# Critical oxide nucleus in silicon with excess self-interstitials

An oxide particle that forms inside silicon needs more room than the silicon atoms it incorporates leave behind. If that room is made by ejecting silicon atoms into interstitial sites, the existing interstitial population opposes the reaction. The derivation below finds the critical radius of a strain-free oxide nucleus as a function of the oxygen and interstitial supersaturations, and the condition under which no critical nucleus exists.

## Premises and conventions

1. Temperature $T$ and external pressure are fixed. The favourable direction is that of decreasing Gibbs energy $G$.
2. The nucleus is a sphere of SiO$_2$ with radius $r$. Each SiO$_2$ unit has the fixed volume $V_{ox}$, and each lattice site of the silicon host has the volume $V_{Si}$, with $V_{ox}>V_{Si}$.
3. The oxide fills its cavity exactly, and neither oxide nor host stores elastic energy.
4. The interface has a constant energy $\gamma>0$ per unit area, independent of radius and orientation.
5. Dissolved oxygen atoms and silicon self-interstitials form ideal dilute solutions. The chemical potential $\mu_{Si}$ of a lattice atom is taken as that of the pure host.
6. The surrounding silicon acts as a reservoir: forming one nucleus leaves the concentrations $c_O$ and $c_I$ unchanged.

The supersaturations are

$$S_O=\frac{c_O}{c_O^{eq}},\qquad S_I=\frac{c_I}{c_I^{eq}} .$$

Here $c_I^{eq}$ is the interstitial concentration in equilibrium with the silicon lattice. The concentration $c_O^{eq}$ is that of oxygen in equilibrium with strain-free oxide across a flat interface, while the interstitials are at $c_I^{eq}$. Both refer to the temperature $T$.

## Step 1: Balance atoms and volume

Let each SiO$_2$ unit eject $x$ silicon atoms on average. One further silicon atom stays in the oxide, so the reaction consumes $1+x$ lattice atoms:

$$(1+x)\,\mathrm{Si}_{lattice}+2\,\mathrm{O}_{dissolved}\;\rightarrow\;\mathrm{SiO_2}+x\,\mathrm{I}.$$

Silicon balances because $1+x$ atoms appear on each side, and oxygen balances because two atoms appear on each side.

The $1+x$ vacated lattice sites provide the volume $(1+x)V_{Si}$. A strain-free fit requires this to equal $V_{ox}$, which gives

$$x=\frac{V_{ox}}{V_{Si}}-1 .$$

Thus $x$ is fixed by the two volumes. It is an average over many units and need not be an integer.

## Step 2: Write the chemical potentials

In an ideal dilute solution, a chemical potential varies with concentration as $kT\ln c$, where $k$ is the Boltzmann constant. Measured from the equilibrium concentrations, the two potentials are

$$\mu_O=\mu_O^{eq}+kT\ln S_O,\qquad \mu_I=\mu_I^{eq}+kT\ln S_I .$$

Two equilibrium conditions fix the reference values. Exchange between lattice atoms and interstitials is in equilibrium at $S_I=1$, so

$$\mu_I^{eq}=\mu_{Si}.$$

At $S_O=S_I=1$, the oxide reaction across a flat interface is also in equilibrium:

$$\mu_{ox}+x\mu_I^{eq}=(1+x)\mu_{Si}+2\mu_O^{eq}.$$

Inserting $\mu_I^{eq}=\mu_{Si}$ reduces this to

$$\mu_{ox}=\mu_{Si}+2\mu_O^{eq}.$$

## Step 3: Find the driving force per oxide unit

The Gibbs energy change per unit formed, without the interface, is products minus reactants:

$$\Delta\mu=\mu_{ox}+x\mu_I-(1+x)\mu_{Si}-2\mu_O .$$

Substitution of the results of Step 2 gives

$$\begin{aligned}
\Delta\mu={}&\mu_{Si}+2\mu_O^{eq}+x\mu_{Si}+xkT\ln S_I\\
&-(1+x)\mu_{Si}-2\mu_O^{eq}-2kT\ln S_O .
\end{aligned}$$

All reference potentials cancel. What remains is

$$\Delta\mu=-kT\Lambda,\qquad \Lambda=2\ln S_O-x\ln S_I .$$

The factor 2 counts the oxygen atoms consumed, and the factor $x$ counts the interstitials produced. Since $x>0$, raising $S_I$ lowers $\Lambda$ and weakens the drive to form oxide.

## Step 4: Add the interface

A sphere of radius $r$ contains $n=4\pi r^3/(3V_{ox})$ oxide units and has the area $4\pi r^2$. Its Gibbs energy of formation is therefore

$$\Delta G(r)=-\frac{4\pi r^3}{3V_{ox}}\,kT\Lambda+4\pi r^2\gamma .$$

Treating $r$ as continuous, differentiation gives

$$\frac{d\Delta G}{dr}=4\pi r\left(2\gamma-\frac{kT\Lambda}{V_{ox}}\,r\right).$$

For $\Lambda>0$, the bracket vanishes at one positive radius:

$$\boxed{\,r_c=\frac{2\gamma V_{ox}}{kT\left(2\ln S_O-x\ln S_I\right)}\,}$$

The second derivative there is

$$\left.\frac{d^2\Delta G}{dr^2}\right|_{r_c}=8\pi\gamma-\frac{8\pi kT\Lambda}{V_{ox}}\,r_c=8\pi\gamma-16\pi\gamma=-8\pi\gamma .$$

It is negative, so $r_c$ is a maximum of $\Delta G$. A smaller sphere lowers its Gibbs energy by dissolving, and a larger one by growing.

Inserting $r_c$ into $\Delta G(r)$ gives the nucleation barrier. From the definition of $r_c$, $kT\Lambda/V_{ox}=2\gamma/r_c$, and hence

$$\Delta G^*=-\frac{8\pi}{3}\gamma r_c^2+4\pi\gamma r_c^2=\frac{4\pi}{3}\gamma r_c^2=\frac{16\pi\gamma^3V_{ox}^2}{3(kT\Lambda)^2}.$$

## Step 5: Find where nucleation stops

If $\Lambda\le 0$, the bracket in $d\Delta G/dr$ is positive for every $r>0$. The Gibbs energy then rises with radius throughout, so there is no critical radius beyond which growth becomes favourable. Exponentiating $\Lambda\le0$ gives the stopping condition

$$S_I^{\,x}\ge S_O^{\,2}.$$

At equality the bulk driving force is zero. As $\Lambda$ approaches zero from above, both $r_c$ and $\Delta G^*$ diverge. For a given oxygen supersaturation, the stopping value of the interstitial supersaturation is

$$S_I^{stop}=S_O^{\,2/x}.$$

The critical-radius formula can also be solved for the oxygen supersaturation at which a sphere of radius $r$ is critical:

$$S_O(r)=S_I^{\,x/2}\exp\!\left(\frac{\gamma V_{ox}}{kT\,r}\right).$$

The first factor is the cost of ejecting atoms into an interstitial-rich host. The second is the cost of the curved interface. A given sphere grows when $S_O$ exceeds this value.

For $S_O>1$ and $\Lambda>0$, division by the radius at $S_I=1$ isolates the effect of the interstitials:

$$\frac{r_c(S_I)}{r_c(1)}=\frac{1}{1-\theta},\qquad \theta=\frac{x\ln S_I}{2\ln S_O}.$$

At fixed $S_O$ and $x$, this ratio does not depend on the interface energy. Since $\Delta G^*$ is proportional to $r_c^2$ at fixed $\gamma$, the barrier grows by the square of the same ratio.

## Step 6: Let vacancies supply part of the volume

Suppose that each oxide unit absorbs $y$ vacancies, with $0\le y\le x$, and ejects $x-y$ interstitials. It then consumes $1+x-y$ lattice atoms. Together with the vacancies, these still release $1+x$ sites, so the fit remains strain-free.

Let $S_V$ be the vacancy supersaturation in an ideal dilute solution. The equilibrium chemical potential of a vacancy is zero, because vacancies can form or disappear at lattice sources and sinks. The same bookkeeping as in Step 3 gives

$$\Lambda_y=2\ln S_O+y\ln S_V-(x-y)\ln S_I .$$

If interstitials and vacancies are also in local recombination equilibrium, $\mu_I+\mu_V=\mu_{Si}$. This means $\ln S_I+\ln S_V=0$, or $S_IS_V=1$. Replacing $\ln S_V$ by $-\ln S_I$ yields

$$\Lambda_y=2\ln S_O-y\ln S_I-(x-y)\ln S_I=2\ln S_O-x\ln S_I .$$

Under this added premise, the critical radius does not depend on how the volume demand is divided between ejection and vacancy absorption. The number $x$ in the formula remains $V_{ox}/V_{Si}-1$.

## Numerical illustration: beyond the oxygen range

Consider a model layer of oxygen-implanted silicon, deeper than the projected range of the oxygen, during an anneal at 1200 K. The layer is interstitial-rich, with an assumed $S_I$ of 30 and an assumed $S_O$ of 20. The other assumed parameters are $\gamma$ = 0.5 J/m², $V_{ox}$ = 0.045 nm³ and $V_{Si}$ = 0.02 nm³. All results below belong to this model. Ejection supplies the whole volume, so $y=0$.

**Ejected atoms.** The volume balance gives $x$ = 1.25.

**Driving force.** The two supersaturations give $\Lambda$ = 1.74. This is positive, so a critical nucleus exists.

**Critical nucleus.** The boxed formula gives the following values.

| Quantity | Value |
|---|---|
| Critical radius $r_c$ | 1.56 nm |
| SiO$_2$ units in the nucleus | 354 |
| Interstitials ejected in forming it | 443 |
| Barrier $\Delta G^*$ | 31.9 eV |

**Effect of the interstitials.** At the same $S_O$ but with $S_I=1$, the formula gives a critical radius of 0.453 nm. The interstitial excess therefore enlarges the radius by a factor of 3.44 and the barrier by a factor of 11.9.

**Stopping point.** At this oxygen supersaturation, strain-free nucleation stops once $S_I$ reaches 121. Conversely, at the stated $S_I$, it requires $S_O$ to exceed 8.38. The model layer lies on the nucleating side of both limits, with a critical radius of 1.56 nm.

Step 5 gives the oxygen supersaturation at which a sphere of given radius is critical, plotted here against $S_I$ for two radii together with the stopping limit, at $T$ = 1200 K, $\gamma$ = 0.5 J/m², $V_{ox}$ = 0.045 nm³ and $V_{Si}$ = 0.02 nm³. Every line rises with $S_I$, and the smaller radius needs the higher $S_O$. The model layer lies between the lines for the two radii, while on and below the stopping limit no critical nucleus exists.

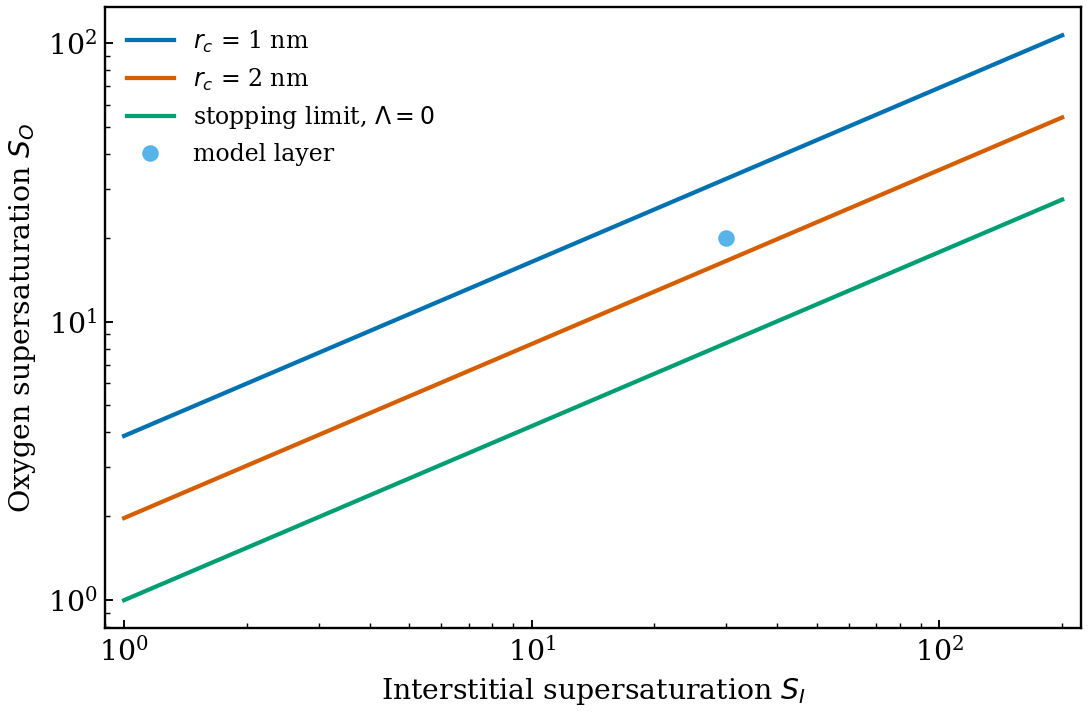

